\section*{Zero-width energies of metals from $E$ and $F$: solution key}

\textbf{Problem.} A metal is treated with fractional occupations of width $\sigma$. (a) Show that $\mathrm dF/\mathrm d\sigma=-S$. (b) Find the leading power of $\sigma$ in $F$. (c) Combine $E$ and $F$ so that this power cancels. (d) Apply the result to a model (111) surface with first-order Methfessel--Paxton smearing.

\subsection*{Premises and conventions}

The smearing function $d(t)$ is real, decays faster than any power, and has moments $M_k=\int t^k d(t)\,\mathrm dt$ with $M_0=1$ and $M_1=0$. Integrals without limits run over the real line. With $x=(\mu-\varepsilon)/\sigma$, a level $\varepsilon$ has occupation and generalized entropy
\begin{equation}
f(x)=\int_{-\infty}^{x} d(t)\,\mathrm dt,\qquad
s(x)=-\int_{-\infty}^{x} t\,d(t)\,\mathrm dt .
\end{equation}
$S$ is the sum of $s$ over all levels, $E$ is the total energy, and $F=E-\sigma S$. The electron number $N_e$, ion positions and finite basis are fixed. The Brillouin-zone sum is converged, so that the levels have a density of states $D(\varepsilon)$, spin included, which is smooth near the Fermi level. The expansions in $\sigma$ below are asymptotic and may be differentiated term by term.

\subsection*{(a) The derivative of $F$}

One level contributes $\omega=(\varepsilon-\mu)f-\sigma s$ to the grand potential $\Omega$. At fixed $\varepsilon$ and $\mu$, $\partial x/\partial\sigma=-x/\sigma$, while $f'=d$ and $s'=-x\,d$. Hence
\begin{equation}
\frac{\partial\omega}{\partial\sigma}
=(-\sigma x)\,d\left(-\frac{x}{\sigma}\right)-s-\sigma(-x\,d)\left(-\frac{x}{\sigma}\right)
=x^2d-s-x^2d=-s .
\end{equation}
The same differentiation with respect to $\varepsilon$ gives $\partial\omega/\partial\varepsilon=f$.

Let $v$ be the effective potential, $\rho$ the density, and $U[\rho]$ the sum of the external, Hartree, exchange--correlation and ion--ion energies. Define
\begin{equation}
\mathcal G(\mu,v,\rho;\sigma)=\Omega(\mu,v;\sigma)+\mu N_e-\int v\rho\,\mathrm d^3r+U[\rho].
\end{equation}
Stationarity in $\mu$ fixes the electron number, in $v$ it gives the density of the occupied levels, and in $\rho$ it gives $v=\delta U/\delta\rho$. These are the self-consistency conditions. At the stationary point $\mathcal G=E-\sigma S=F$. The implicit changes of $\mu,v,\rho$ drop out of the derivative, and
\begin{equation}
\frac{\mathrm dF}{\mathrm d\sigma}=\frac{\partial\Omega}{\partial\sigma}=-S,
\qquad E=F+\sigma S=F-\sigma\frac{\mathrm dF}{\mathrm d\sigma}.
\label{eq:EF}
\end{equation}

\subsection*{(b) The leading power}

Insert the integrals for $f$ and $s$ into $\omega$:
\begin{equation}
\omega=-\sigma\int_{-\infty}^{x}(x-t)\,d(t)\,\mathrm dt
=\int d(t)\,\min(\varepsilon-\mu+\sigma t,\,0)\,\mathrm dt .
\end{equation}
The last factor is the zero-width contribution at chemical potential $\mu-\sigma t$. Summing over levels and expanding,
\begin{equation}
\Omega(\mu,\sigma)=\int d(t)\,\Omega_0(\mu-\sigma t)\,\mathrm dt
=\Omega_0(\mu)+\sum_{k\ge2}\frac{(-\sigma)^kM_k}{k!}\,\Omega_0^{(k)}(\mu),
\qquad \Omega_0''=-D .
\label{eq:conv}
\end{equation}
Let $M_p$ be the first non-zero moment with $k\ge2$. Then $\Omega-\Omega_0=O(\sigma^p)$. Assume that the second-derivative matrix of $\mathcal G$ is invertible at the zero-width solution. The stationary point then moves by $O(\sigma^p)$, and because $\mathcal G$ is stationary this motion changes $F$ by $O(\sigma^{2p})$. Therefore, for $k<2p$, the coefficient of $\sigma^k$ in $F$ is
\begin{equation}
c_k=(-1)^{k+1}\frac{M_k}{k!}\,D^{(k-2)}(\mu_0),
\label{eq:ck}
\end{equation}
with $D$ and $\mu_0$ taken from the zero-width solution.

\textit{Even positive $d$.} Here $M_2>0$ and odd moments vanish, so $p=2$ and the next power is 4.

\textit{Methfessel--Paxton order $N$.} The function is
\begin{equation}
d(t)=\frac{e^{-t^2}}{\sqrt\pi}\sum_{n=0}^{N}\frac{(-1)^n}{4^n n!}H_{2n}(t).
\end{equation}
Since $H_{2n}e^{-t^2}$ is the $2n$-th derivative of $e^{-t^2}$, $2n$ integrations by parts give, with $u=z^2/4$,
\begin{equation}
\int e^{zt}d(t)\,\mathrm dt=e^{u}\sum_{n=0}^{N}\frac{(-u)^n}{n!}
=1+\frac{(-1)^N u^{N+1}}{(N+1)!}+O(u^{N+2}).
\end{equation}
The coefficient of $z^k$ is $M_k/k!$. Thus $p=2N+2$, and the next power is $2N+4$. For $N=1$ the left side is $e^u(1-u)=1-u^2/2-u^3/3-\dots$, so Eq.~(\ref{eq:ck}) gives $c_4=D''/32$ and $c_6=D''''/192$.

\textit{Cold smearing.} Take
\begin{equation}
d(t)=\frac{1}{\sqrt\pi}\,e^{-(t-1/\sqrt2)^2}\,(2-\sqrt2\,t).
\end{equation}
With $t=y+1/\sqrt2$ the last factor is $1-\sqrt2\,y$. The Gaussian averages $\langle y^2\rangle=1/2$ and $\langle y^4\rangle=3/4$ give $M_1=M_2=0$ and $M_3=-1/\sqrt2$. Thus $p=3$, and the next power is 4.

\subsection*{(c) Extrapolation}

Write $F=E_0+a\sigma^p+b\sigma^q+o(\sigma^q)$ with $q>p$. Equation~(\ref{eq:EF}) gives
\begin{equation}
E=E_0+(1-p)\,a\sigma^p+(1-q)\,b\sigma^q+o(\sigma^q).
\end{equation}
Adding $(p-1)F$ cancels $a$, and division by $p$ restores the weight of $E_0$:
\begin{equation}
\boxed{\;\frac{E+(p-1)F}{p}=E_0-\frac{q-p}{p}\,b\,\sigma^q+o(\sigma^q)\;}
\label{eq:main}
\end{equation}
The three cases are as follows.

\begin{center}
\begin{tabular}{llll}
Smearing & $p,\ q$ & Estimate of $E_0$ & Leading residual\\ \hline
even, positive & $2,\ 4$ & $(E+F)/2$ & $-b\sigma^4$\\
Methfessel--Paxton $N$ & $2N+2,\ 2N+4$ & $[E+(2N+1)F]/(2N+2)$ & $-b\sigma^{2N+4}/(N+1)$\\
cold & $3,\ 4$ & $(E+2F)/3$ & $-b\sigma^4/3$
\end{tabular}
\end{center}

\subsection*{(d) A model (111) surface, $N=1$}

A model fcc slab with a $d$ band takes the place of Pt(111). Its parameters are assumed, so the energies below belong to the model and not to platinum. Each atom has $G=10$ states and $N_e=9$ electrons (both assumed). Its states form a Gaussian band of standard deviation $w$ about the atom's own energy zero, and $\mu$ is set for each atom so that it stays neutral. The energy is the sum of these band energies. Bulk atoms have the assumed width $w_b=1.5$ eV. The model takes $w^2$ proportional to the number of nearest neighbours, 12 in the bulk and 9 in the surface layer, so $w_s=w_b\sqrt{3/4}=1.30$ eV.

Let $\varphi$ and $\Phi$ be the standard normal density and its cumulative function, $W^2=w^2+\sigma^2/2$, $z=\mu/W$ and $r=\sigma^2/W^2$. For $N=1$, $d=(1-\tfrac14\partial_t^2)\,e^{-t^2}/\sqrt\pi$. The Gaussian in Eq.~(\ref{eq:conv}) broadens $w$ to $W$, and $\partial_t^2$ becomes $\sigma^2\partial_\mu^2$:
\begin{equation}
\Omega=-G\left[\mu\Phi(z)+W\varphi(z)-\frac{\sigma^2}{4W}\varphi(z)\right].
\end{equation}
From $N_e=-\partial\Omega/\partial\mu$, $F=\Omega+\mu N_e$ and $S=-\partial\Omega/\partial\sigma$ follow
\begin{align}
\frac{N_e}{G}&=\Phi(z)+\frac r4\,z\,\varphi(z),\\
F&=-GW\varphi(z)\left[1-\frac r4(1+z^2)\right],\\
E&=F-\frac{GW\varphi(z)}{8}\,r^2(z^2-1).
\end{align}
At zero width $E_0=-Gw\varphi(z_0)$ with $\Phi(z_0)=N_e/G$.

A slab of $n\ge3$ layers, with one atom per layer in a surface cell of area $A$, has two surface atoms per cell. For $X=E$ or $F$ at the same $\sigma$,
\begin{equation}
\gamma_X=\frac{X_{\rm slab}-nX_{\rm bulk}}{2A}=\frac{X(w_s)-X(w_b)}{A}.
\end{equation}
This is linear in $X$, so Eq.~(\ref{eq:main}) with $p=4$ gives $\gamma_0\simeq(\gamma_E+3\gamma_F)/4$. At $\sigma=0.4$ eV the results per surface atom are:

\begin{center}
\begin{tabular}{lrr}
Estimate & $A\gamma$ (eV) & Deviation from $\sigma=0$ (meV)\\ \hline
$E$ & $0.352350$ & $-0.3345$\\
$F$ & $0.352809$ & $0.1240$\\
$(E+F)/2$ & $0.352580$ & $-0.1052$\\
$(E+3F)/4$ & $0.352694$ & $0.0094$\\
zero width & $0.352685$ & $0$
\end{tabular}
\end{center}

The combination $(E+3F)/4$ deviates by less than a fifth of the deviation of $F$. The mean $(E+F)/2$ retains $-a\sigma^4$ here, because $[(1-4)+1]/2=-1$; its weights belong to $p=2$.

The cancellation of the $\sigma^4$ term by combining $E$ and $F$ is shown by plotting the four estimates of $A\gamma$ against $\sigma$, with $G=10$, $N_e=9$ and $w_b=1.5$ eV held fixed. As $\sigma$ grows, $F$ rises above the zero-width value while $E$ and $(E+F)/2$ fall below it, and $(E+3F)/4$ stays closest to it.

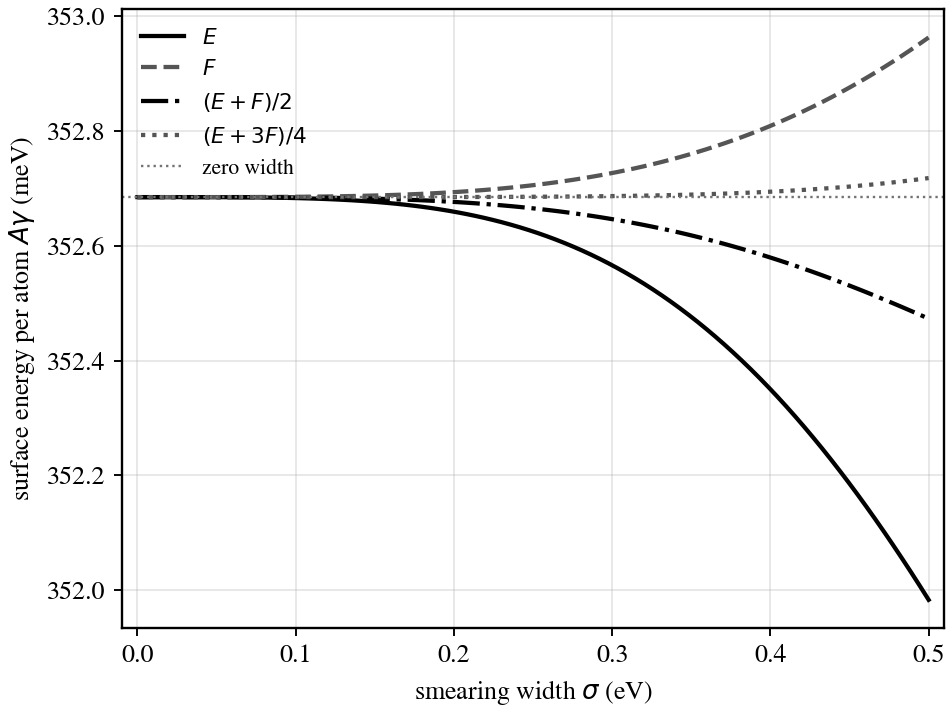

With an assumed nearest-neighbour distance $\ell=2.8$ \AA, the cell area is $A=\sqrt3\,\ell^2/2=6.79$ \AA$^2$. The extrapolated surface energy of the model is
\begin{equation}
\gamma_0\simeq\frac{\gamma_E+3\gamma_F}{4}=0.832\ \mathrm{J\,m^{-2}} .
\end{equation}